Temperature noise of a shrunken bolometer pixel, inferred from its 1/f noise

Problem

Two bolometer pixels on a silicon readout, A with pitch p_A = 17 µm and B with p_B = 12 µm, are cut from one vanadium oxide film of thickness t = 100 nm. The film covers a fraction φ = 0.6 of each pixel, so its volume is Ω = φp²t. All sizes and readings are made for the exercise, and the results describe this model film.

The resistance of pixel A is R_a = 126 kΩ at T_a = 290 K and R_b = 80.6 kΩ at T_b = 310 K. At T₀ = 300 K and frequency f₀ = 10 Hz, the one-sided voltage noise spectra at three mean bias voltages are, in V²/Hz:

V₁ = 0.1 V: S₁ = 2.61 × 10⁻¹⁵ (A), 3.18 × 10⁻¹⁵ (B)
V₂ = 0.3 V: S₂ = 7.38 × 10⁻¹⁵ (A), 1.24 × 10⁻¹⁴ (B)
V₃ = 0.5 V: S₃ = 1.65 × 10⁻¹⁴ (A), 3.17 × 10⁻¹⁴ (B)

The independent relative standard errors are e_R = 1 % for each resistance, e_S = 4 % for each spectral reading and e_t = 5 % for the common thickness. Treat the other inputs as free of error.

Find (a) the film temperature noise equivalent to the 1/f noise between f₁ = 0.1 Hz and f₂ = 30 Hz, (b) the model parameters, (c) their errors and the temperature noise of each pixel, and (d) what the data say about Hooge's law.

Premises

Each pixel carries a constant current I, with V = IR. The film temperature is imposed and does not change with bias. The resistance follows R ∝ exp(Θ/T), with the same Θ in both pixels. Its fluctuations are small and have the spectrum S_R/R² = K/f throughout the band, where the dimensionless K is independent of current. An uncorrelated white voltage noise S_w, also independent of bias, adds to them. The band has sharp edges, and errors are propagated to first order.

Solution

(a) A resistance change δR gives δV = IδR, so

S_V(f) = S_w + KV²/f.  (1)

Integrating the second term from f₁ to f₂ gives the variance KV²L, with L = ln(f₂/f₁). With the temperature coefficient α = d ln R/dT, a small temperature change ΔT gives the signal αVΔT. The change whose signal equals the rms 1/f voltage is

δT = V√(KL)/(|α|V) = √(K ln(f₂/f₁))/|α|.  (2)

Signal and noise are both proportional to V, so the bias cancels.

(b) The two resistances give

Θ = ln(R_a/R_b)/(1/T_a − 1/T_b) = 2010 K,

and at T₀, α = −Θ/T₀² = -0.0223 per kelvin.

By (1), the spectrum at f₀ is a straight line in V². The outer readings fix it:

K = f₀(S₃ − S₁)/(V₃² − V₁²),  S_w = S₁ − KV₁²/f₀.

Pixel A: K_A = 5.79 × 10⁻¹³, S_w = 2.0 × 10⁻¹⁵ V²/Hz.
Pixel B: K_B = 1.19 × 10⁻¹², S_w = 2.0 × 10⁻¹⁵ V²/Hz.

The middle reading tests the V² law on which (2) rests. The line predicts (1 − w)S₁ + wS₃, with w = (V₂² − V₁²)/(V₃² − V₁²). The residual, reading minus prediction, has the standard error e_S√(S₂² + (1 − w)²S₁² + w²S₃²). In units of this error the residuals are 0.37 for A and −0.44 for B, so both pixels are consistent with a bias-independent K.

(c) Let e denote a relative standard error. Since |α| ∝ ln(R_a/R_b), its relative change is (dR_a/R_a − dR_b/R_b)/ln(R_a/R_b). Adding the independent parts in quadrature,

e_α = √2 e_R/ln(R_a/R_b) = 3.2 %.

Likewise dK/K = (dS₃ − dS₁)/(S₃ − S₁), so

e_K = e_S√(S₁² + S₃²)/(S₃ − S₁).

This gives e_KA = 4.8 % and e_KB = 4.5 %. From (2), d ln δT = ½ d ln K − d ln|α|. As K and α come from separate readings,

e_δT = √(e_K²/4 + e_α²).

With L = 5.70, the results are

δT_A = (81 ± 3) µK,
δT_B = (117 ± 5) µK.

In both pixels the resistance readings contribute more to the error than the spectra, because the square root halves e_K.

The white noise adds S_w(f₂ − f₁)/(αV)² to the temperature variance. The total is therefore δT²(1 + V_x²/V²), with V_x² = S_w(f₂ − f₁)/(KL). Here V_x = 0.14 V for A and 0.094 V for B. Raising the bias beyond V_x brings the total noise toward δT, but not below it.

The plot below shows the total rms temperature noise δT√(1 + V_x²/V²) of both pixels against bias, at T₀ = 300 K and for the band from 0.1 to 30 Hz. Well below V_x the white noise dominates, and the curves fall as 1/V and nearly coincide because the two pixels have almost the same S_w. Well above V_x they level off at their separate 1/f floors, the horizontal lines at 81 µK for A and 117 µK for B.

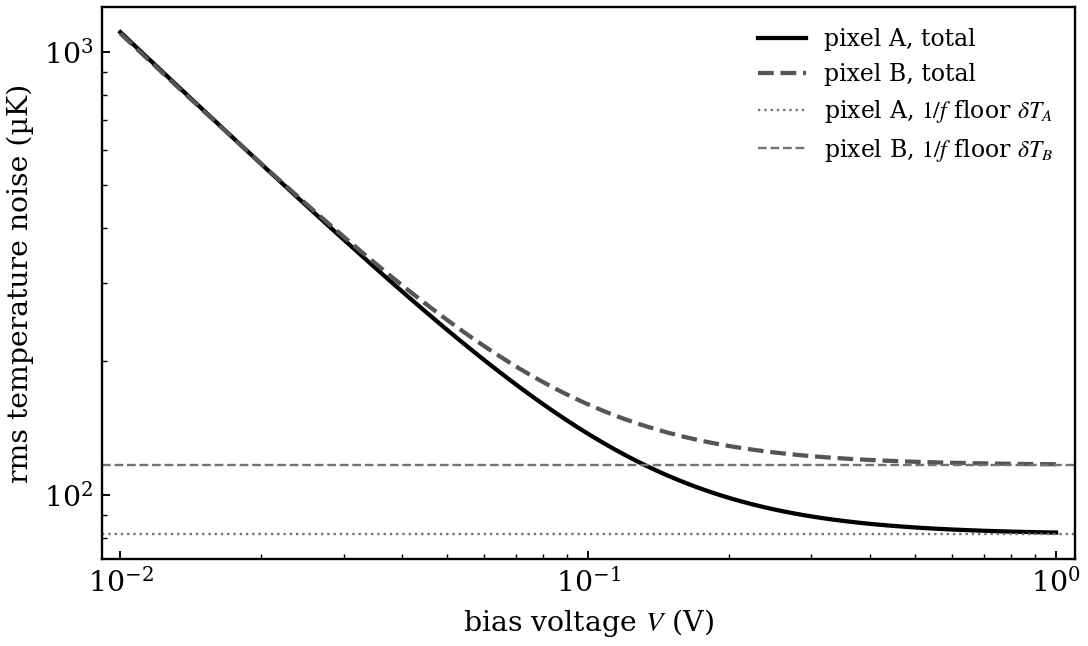

(d) Hooge's law states K = α_H/N, where α_H is the Hooge parameter and N = nΩ is the number of carriers at uniform density n. At fixed t, φ, n and α_H it gives K ∝ 1/p², hence δT ∝ 1/p, and predicts

δT_B/δT_A = p_A/p_B = 1.42.

In the measured ratio √(K_B/K_A), α and its error cancel, leaving the relative error ½√(e_KA² + e_KB²). The ratio is 1.43 ± 0.05. It agrees with the prediction within one standard error and lies more than five standard errors above 1, the value for a size-independent K.

Each pixel then yields η = KΩ = α_H/n:

η_A = 1.00 × 10⁻²³ cm³,  η_B = 1.03 × 10⁻²³ cm³.

Averaging ln η with weights 1/e_K² leaves the relative error (1/e_KA² + 1/e_KB²)^(−1/2) = 3.3 %. The thickness error is shared by both pixels and does not average down, so it is added once in quadrature:

α_H/n = 1.02 × 10⁻²³ cm³, with a relative error of 6.0 %.

Multiplying α_H and n by the same factor leaves K unchanged, so the noise readings fix their ratio and neither one separately. That ratio suffices for the pixel's temperature noise, since (2) becomes

δT = √(η ln(f₂/f₁)/(φt))/(|α|p).